# Dislocation density from a few marks: Poisson limits by chi-square quantiles

## The data and the question

Six non-overlapping square frames are taken from a micrograph of a model GaN film. Each mark in a frame is taken to be one threading dislocation, and the marks are sorted into three classes by appearance: small, large and ring-shaped. The data below were made for this exercise and are rounded as readings are.

| Class | Frame 1 | Frame 2 | Frame 3 | Frame 4 | Frame 5 | Frame 6 |
|---|---|---|---|---|---|---|
| small | 4 | 2 | 5 | 3 | 6 | 3 |
| large | 1 | 0 | 2 | 0 | 1 | 1 |
| ring | 0 | 0 | 0 | 0 | 0 | 0 |

Two statements about errors come with the data:

- The side of every frame is $s$ = 2000 nm. The true side is the same for all frames and lies within $\delta$ = 20 nm of this value; the bound includes rounding.
- The total read in each class differs from the true total in the frames by at most $m=1$ mark.

The unknowns are the three areal densities $\rho$. For each, we want an estimate and a central confidence interval at level $1-a$, with $a$ = 0.05, and we want to know how the two reading errors change it.

## The model and the point estimate

For one class, the premises are that counts in disjoint areas are independent and that the count in a frame of area $s^2$ is Poisson distributed with mean $\rho s^2$. The density $\rho$ is the same in all $n=6$ frames. Take the readings as correct for now.

With frame counts $k_i$ and total $k=\sum_i k_i$, the log-likelihood is

$$
\ln \mathcal L = k\ln\rho-\rho A+\text{terms without }\rho,\qquad A=ns^2 .
$$

The frame counts enter the part that depends on $\rho$ through their total. For $k>0$ the derivative $k/\rho-A$ vanishes at

$$
\hat\rho=\frac{k}{A},
$$

and the second derivative $-k/\rho^2$ is negative, so this is the maximum. For $k=0$ the likelihood falls with $\rho$, and the maximum lies at $\hat\rho=0$, which the same formula gives.

A sum of independent Poisson counts is a Poisson count whose mean is the sum of the means. The total $K$ therefore has mean $\mu=\rho A$. An interval for $\mu$, divided by $A$, is an interval for $\rho$.

## From two tail conditions to chi-square quantiles

Define the probability of at most $k$ counts,

$$
P(K\le k;\mu)=\sum_{j=0}^{k}p_j,\qquad p_j=\frac{e^{-\mu}\mu^j}{j!}.
$$

The central interval puts $a/2$ into each tail. Its upper limit $U(k)$ is the mean at which a total as low as $k$ has probability $a/2$. Its lower limit $L(k)$ is the mean at which a total as high as $k$ has probability $a/2$:

$$
P(K\le k;U)=\frac a2,\qquad P(K\ge k;L)=\frac a2\quad(k\ge1).
$$

For $k=0$ the second condition has no solution, because $P(K\ge0;\mu)=1$ for every mean. No small mean is rejected, and we set $L(0)=0$.

**Step 1: turn the sum into an integral.** Since $dp_j/d\mu=p_{j-1}-p_j$, with $p_{-1}=0$, the derivative of the sum telescopes:

$$
\frac{d}{d\mu}P(K\le k;\mu)=-\frac{e^{-\mu}\mu^k}{k!}.
$$

The sum tends to zero as $\mu\to\infty$. Integrating from $\mu$ to infinity gives

$$
P(K\le k;\mu)=\int_\mu^\infty\frac{t^k e^{-t}}{k!}\,dt .
$$

The probability falls strictly from 1 to 0 as $\mu$ grows from zero, so each tail condition above has one root.

**Step 2: recognise the chi-square distribution.** With $x=2t$ the integral becomes

$$
P(K\le k;\mu)=\int_{2\mu}^{\infty}\frac{x^k e^{-x/2}}{2^{k+1}k!}\,dx .
$$

The integrand is the chi-square density with $2k+2$ degrees of freedom. Hence

$$
P(K\le k;\mu)=P(\chi^2_{2k+2}>2\mu).
$$

**Step 3: read off the limits.** Let $\chi^2(p;\nu)$ denote the lower-tail quantile: a chi-square variable with $\nu$ degrees of freedom lies below it with probability $p$. The upper condition requires probability $a/2$ above $2U$, and therefore $1-a/2$ below it. For the lower limit, use

$$
P(K\ge k;\mu)=1-P(K\le k-1;\mu)=P(\chi^2_{2k}\le2\mu).
$$

The result is

$$
\boxed{L(k)=\tfrac12\chi^2\!\left(\tfrac a2;2k\right),\qquad
U(k)=\tfrac12\chi^2\!\left(1-\tfrac a2;2k+2\right),\qquad L(0)=0.}
$$

The two limits use different degrees of freedom because the observed total $k$ belongs to both tails. For $k=0$ the upper condition reads $e^{-U}=a/2$, so $U(0)=-\ln(a/2)$.

The probability of at most 5 counts is compared with the probability of at least 5 counts as the mean total $\mu$ varies, for a fixed tail level $a/2$ = 0.025. The rising curve meets this level at the lower limit $L(5)$ = 1.62, and the falling curve meets it at the upper limit $U(5)$ = 11.7. Between the two limits, both tail probabilities lie above $a/2$.

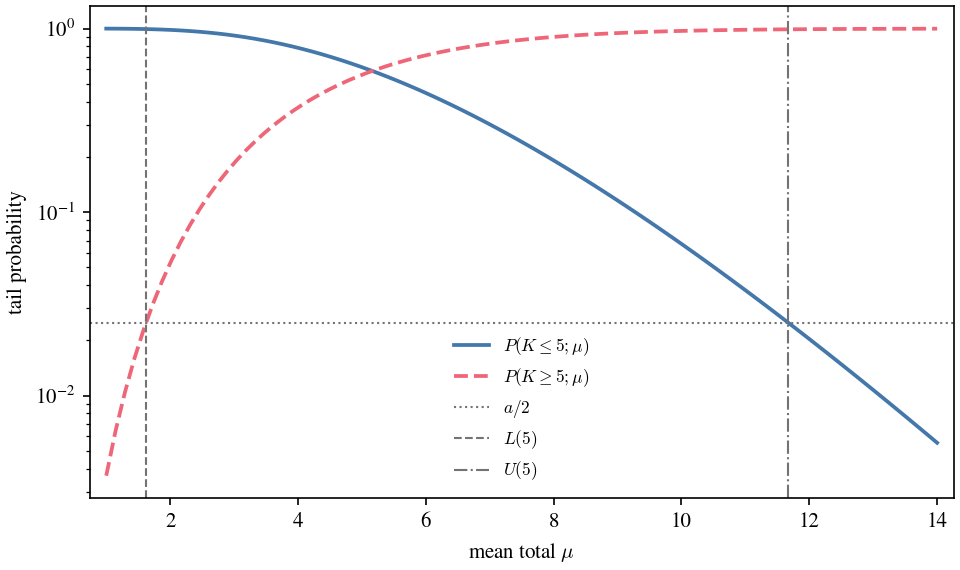

## What "exact" means for a discrete count

The interval is called exact because its coverage is at least $1-a$ for every mean, without a normal approximation. Coverage is the probability, over repeated samples at a fixed true mean, that the interval contains that mean.

Fix $\mu>0$. The upper limit lies below $\mu$ when $P(K\le k;\mu)<a/2$. The totals that satisfy this form a set $\{0,\dots,k_1\}$, or none do. The probability of the set is $P(K\le k_1;\mu)$, which is itself below $a/2$. In the same way, the totals whose lower limit exceeds $\mu$ form a set $\{k_2,k_2+1,\dots\}$ with probability $P(K\ge k_2;\mu)<a/2$. The two kinds of miss together have probability below $a$. At $\mu=0$ the total is zero, and the interval contains zero.

As a numerical case, take an assumed true mean of 5. The interval contains this mean for totals from 1 to 10, and the coverage is 98.0 %. It exceeds the nominal 95 % because the probability in each tail changes in whole steps of $k$.

## Solving the inverse problem

The totals are 23 small marks, 5 large marks and 0 ring marks. The boxed formulas give these limits for the mean total:

| Class | Total $k$ | $L(k)$ | $U(k)$ |
|---|---|---|---|
| small | 23 | 14.6 | 34.5 |
| large | 5 | 1.62 | 11.7 |
| ring | 0 | 0 | 3.69 |

The nominal area is $A$ = 2.40 × 10⁻⁷ cm². Division by $A$ gives the densities, all in cm⁻²:

| Class | Estimate $\hat\rho$ | Lower limit | Upper limit |
|---|---|---|---|
| small | 9.58 × 10⁷ | 6.08 × 10⁷ | 1.44 × 10⁸ |
| large | 2.08 × 10⁷ | 6.76 × 10⁶ | 4.86 × 10⁷ |
| ring | 0 | 0 | 1.54 × 10⁷ |

Back-substitution checks the upper limit for small marks. At that density the Poisson sum gives a probability of 2.50 % for a total of 23 or fewer, which is $a/2$.

The ring class shows what a zero count says. Its estimate is zero, but its interval still admits densities up to the stated upper limit.

## How reading errors carry through

### The point estimate

For $k>0$, take the logarithm of $\hat\rho=k/(ns^2)$ and differentiate. To first order in the errors,

$$
\frac{\delta\hat\rho}{\hat\rho}=\frac{\delta k}{k}-2\,\frac{\delta s}{s}.
$$

The factor 2 arises because area goes as the square of the side. The minus sign says that a side read too large makes the density too small. For small marks, the stated error bounds give a largest first-order relative shift of $1/k+2\delta/s$ = 6.35 %. For large marks it is 22 %.

This shift comes from reading errors. The Poisson scatter of the true total is a separate matter, and the confidence interval accounts for it.

### The confidence interval

Both limits increase with $k$. At fixed $\mu$, raising $k$ raises $P(K\le k;\mu)$, so a larger mean is needed to bring it down to $a/2$. Raising $k$ also lowers $P(K\ge k;\mu)$, so a larger mean is needed to bring it up to $a/2$.

Let $K$ now be the true total in the frames and $k$ the total read, with $|k-K|\le m$. Then

$$
L(\max(k-m,0))\le L(K),\qquad U(K)\le U(k+m).
$$

The true area lies between $n(s-\delta)^2$ and $n(s+\delta)^2$. Dividing the lower limit by the largest area and the upper limit by the smallest gives the widened interval

$$
\frac{L(\max(k-m,0))}{n(s+\delta)^2}\le\rho\le\frac{U(k+m)}{n(s-\delta)^2}.
$$

It contains the interval that the true total and the true area would give. Its coverage is therefore still at least $1-a$, whatever the reading errors are within their bounds. No distribution for these errors is needed.

With $m=1$ the widened limits, in cm⁻², are:

| Class | Lower limit | Upper limit |
|---|---|---|
| small | 5.63 × 10⁷ | 1.52 × 10⁸ |
| large | 4.45 × 10⁶ | 5.55 × 10⁷ |
| ring | 0 | 2.37 × 10⁷ |

These intervals are the answer to the inverse problem. Each has its own coverage of at least $1-a$. The probability that at least one of the three misses is at most $3a$, so all three hold together with probability at least 85 %.

### Which reading error matters more?

The upper limit is multiplied by two factors:

$$
\frac{\rho_U^{\text{wide}}}{\rho_U}=\frac{U(k+1)}{U(k)}\left(1-\frac{\delta}{s}\right)^{-2}.
$$

The side contributes the same factor, 1.020, in every class. One doubtful mark contributes 1.035 for small marks, 1.119 for large marks and 1.510 for ring marks. In these data the doubtful mark widens each upper limit more than the side does, and its effect is greatest in the class with no counts. A second reading that confirms a ring total of zero therefore lowers that upper limit more than a perfect length calibration would.

## Problem: how many frames for a density ceiling?

A new set of frames is planned on the same model film, with the same side and the same error bounds. Suppose that no ring mark is read in the whole set, with a doubt of one mark in the total. How many frames are needed for the widened upper limit to be no higher than 5 × 10⁶ cm⁻²?

**Solution.** Set $k=0$ and $m=1$ in the widened upper limit and require it not to exceed the ceiling $\rho_T$:

$$
n\ge\frac{U(1)}{\rho_T(s-\delta)^2}.
$$

The right-hand side is 28.4, so 29 frames are needed. If a second reading confirms that the true total is zero, $U(0)$ replaces $U(1)$, and the number falls to 19.